Loss of free zinc to chloride in acceptor doping

Premises and conventions

Zinc vapour is supplied to the gas from which a zinc-doped InGaAs layer grows. Part of it is bound by hydrogen chloride:

Zn + 2 HCl = ZnCl₂ + H₂.   (1)

The derivation uses the following premises.

(a) All species in (1) are ideal gases. Reaction (1) reaches equilibrium at fixed temperature T and fixed volume.

(b) Zn and ZnCl₂ are the zinc species of the gas. Their total pressure Pz is fixed; condensation and the uptake of zinc by the layer are not subtracted from it.

(c) The pressures of InCl and GaCl do not change while (1) equilibrates.

(d) The acceptor concentration is N = k pZn. The coefficient k is held constant, which includes fixed temperature, layer composition, arsenic pressure and growth rate. Each incorporated zinc atom counts as one acceptor.

Partial pressures are written pZn, pHCl, pZnCl₂ and pH₂, and the standard pressure is p°. The symbol ln is the natural logarithm.

Step 1. The equilibrium condition

Let a and b be the pressures of HCl and H₂ before zinc reacts, and let z be the pressure of ZnCl₂ formed. At fixed temperature and volume, pressures are proportional to amounts, so the stoichiometry of (1) gives

pZn = Pz − z,   pHCl = a − 2z,   pH₂ = b + z.   (2)

At fixed temperature and volume the Helmholtz energy F is a minimum. Its change is dF = Σ μᵢ dnᵢ, where μᵢ is the chemical potential and nᵢ the amount of species i. For an extent of reaction ξ this becomes

dF/dξ = μ(ZnCl₂) + μ(H₂) − μ(Zn) − 2μ(HCl).

For an ideal gas μᵢ = μᵢ° + RT ln(pᵢ/p°). Define the dimensionless constant K by

−RT ln K = μ°(ZnCl₂) + μ°(H₂) − μ°(Zn) − 2μ°(HCl).

Setting dF/dξ = 0 and collecting the logarithms gives

K = (pZnCl₂/p°)(pH₂/p°) / [(pZn/p°)(pHCl/p°)²] = p° pZnCl₂ pH₂ / (pZn pHCl²).

One factor p° remains because three gas molecules become two. With Kp = K/p°, which has the unit of an inverse pressure,

pZnCl₂/pZn = Kp pHCl²/pH₂ ≡ r.   (3)

The dimensionless number r is the ratio of bound to free zinc.

Step 2. Free zinc

Premise (b) states Pz = pZn + pZnCl₂. Inserting pZnCl₂ = r pZn from (3) gives Pz = (1 + r) pZn, hence

pZn = Pz / (1 + Kp pHCl²/pH₂).   (4)

The fraction of zinc lost to chloride is

pZnCl₂/Pz = r/(1 + r).   (5)

Equations (4) and (5) contain the equilibrium pressures of HCl and H₂. The next step shows when the pressures a and b may replace them.

Step 3. Dilute zinc: when a and b may be used

Suppose 2Pz < a. Inserting (2) into (3) gives

z/(Pz − z) = Kp (a − 2z)²/(b + z).   (6)

As z goes from 0 to Pz, the left side rises from zero without bound, while the right side is positive and falls. Equation (6) therefore has one solution, with 0 < z < Pz.

Let r₀ = Kp a²/b be the value of r calculated without depletion. Since 0 < z < Pz, the true r satisfies

r₀/B < r < r₀,   B = (1 + Pz/b)/(1 − 2Pz/a)².   (7)

The true free-zinc pressure divided by its estimate Pz/(1 + r₀) is (1 + r₀)/(1 + r). This ratio exceeds 1 because r < r₀. It is also less than r₀/r, because (1 + r₀)r < r₀(1 + r) reduces to r < r₀. Hence

1 < pZn (1 + r₀)/Pz < B.   (8)

The true lost fraction divided by its estimate r₀/(1 + r₀) is (r/r₀)(1 + r₀)/(1 + r). The second factor exceeds 1, so the ratio is greater than r/r₀ and hence greater than 1/B. It is less than 1 because r/(1 + r) increases with r.

When Pz/a and Pz/b tend to zero, B tends to 1. Both estimates then become equal to the true values, and pHCl = a and pH₂ = b may be used in (4). The relevant comparison is between Pz and the free HCl left after the metal chlorides have formed, not between Pz and the total chlorine supply.

Step 4. Doping and its dependence on HCl

With premise (d), equation (4) becomes

N = k Pz / (1 + Kp pHCl²/pH₂).   (9)

Keep k, Pz, Kp and pH₂ fixed. Since r is proportional to pHCl², dr/d ln pHCl = 2r. Differentiating ln N = ln(k Pz) − ln(1 + r) gives the local exponent

d ln N/d ln pHCl = −2r/(1 + r).   (10)

The exponent lies between 0 and −2. It equals −1 at r = 1, which occurs at the crossover pressure

p½ = (pH₂/Kp)^(1/2).   (11)

There half of the zinc is bound. In terms of p½, r = (pHCl/p½)².

In the chloride-dominated limit, r → ∞, the 1 in the denominator of (9) drops out:

N → k Pz pH₂/(Kp pHCl²).   (12)

The doping then falls as pHCl⁻². Dividing (12) by (9) gives (1 + r)/r = 1 + 1/r, so the limiting form overestimates N by the fraction 1/r. In the opposite limit, r → 0, the doping tends to k Pz and no longer depends on HCl.

The inverse-square law (12) thus holds for pHCl ≫ p½, so that most zinc is bound. By Step 3, the initial pressures a and b may replace pHCl and pH₂ in it when also Pz ≪ a and Pz ≪ b. Dilute zinc does not by itself imply a ≫ p½, because p½ with pH₂ = b does not contain Pz.

Step 5. Dependence on HCl conversion

Let C be the sum of the pressures of HCl, InCl and GaCl at the place where zinc equilibrates, before zinc reacts. Let x be the fraction of C present as InCl and GaCl. HCl released by deposition is counted in the free HCl and so lowers x. The free HCl pressure is

a = (1 − x) C.   (13)

For dilute zinc, pHCl = a, and (9) becomes

N = k Pz / [1 + Kp (1 − x)² C²/pH₂].   (14)

At fixed C, k, Pz, Kp and pH₂, d ln pHCl/dx = −1/(1 − x). Multiplication by (10) gives

d ln N/dx = 2r/[(1 + r)(1 − x)].   (15)

This is positive: more complete conversion leaves less HCl and more free zinc. Two conversions x₁ and x₂ give

N₂/N₁ = (1 + r₁)/(1 + r₂).   (16)

Numerical illustration: zinc-doped InGaAs with nearly complete HCl conversion

Consider a model growth gas with C = 1000 Pa, pH₂ = 90000 Pa and Pz = 0.01 Pa, with p° = 100000 Pa. The equilibrium constant at the growth temperature is assumed to be K = 5 × 10⁴, and the incorporation coefficient is assumed to be k = 10²⁰ cm⁻³ Pa⁻¹. The conversion is first x₁ = 0.98 and then drops to x₂ = 0.90, with the other quantities held fixed.

The constant in pressure units is Kp = K/p° = 0.500 Pa⁻¹. Equations (13), (3), (5) and (14) give:

State 1: free HCl 20 Pa; r₁ = 0.00222; zinc lost to chloride 0.222 %; N₁ = 9.98 × 10¹⁷ cm⁻³.

State 2: free HCl 100 Pa; r₂ = 0.0556; zinc lost to chloride 5.26 %; N₂ = 9.47 × 10¹⁷ cm⁻³.

The depletion bound (7) is larger in state 1, where B − 1 = 0.0020. The use of a and b for the equilibrium pressures is therefore justified to this relative accuracy in both states.

The doping ratio is N₂/N₁ = 0.949. The inverse-square law alone would have given (a₁/a₂)² = 0.0400. It does not apply here because the crossover pressure, p½ = 424 Pa, lies above the free HCl pressure in both states.

Even with no conversion, pHCl could not exceed C in this gas. Since r increases with pHCl, the steepest local exponent available is the value of (10) at pHCl = C, which is −1.69. An exponent of −9/5 requires r = 9, or pHCl = 3p½ = 1270 Pa, which is more than C. For the assumed K, nearly complete conversion therefore keeps most of the zinc free, and the chloride-dominated limit lies outside the range of this gas.

How close can this gas come to the inverse-square law? The plot shows the local exponent (10) against the free HCl pressure, with pH₂ = 90000 Pa and Kp = 0.500 Pa⁻¹ held fixed. States 1 and 2, from left to right, lie where the exponent is still near zero, and at the upper limit pHCl = C the curve has not yet reached the inverse-square value −2, which it approaches only at higher pressures.

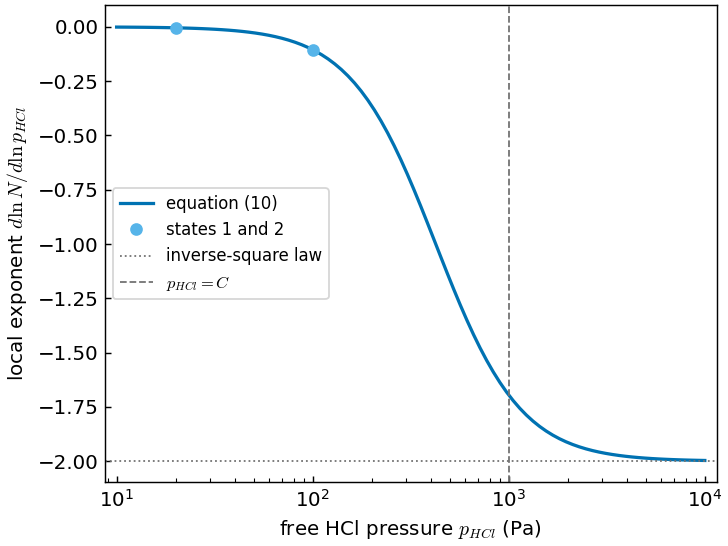

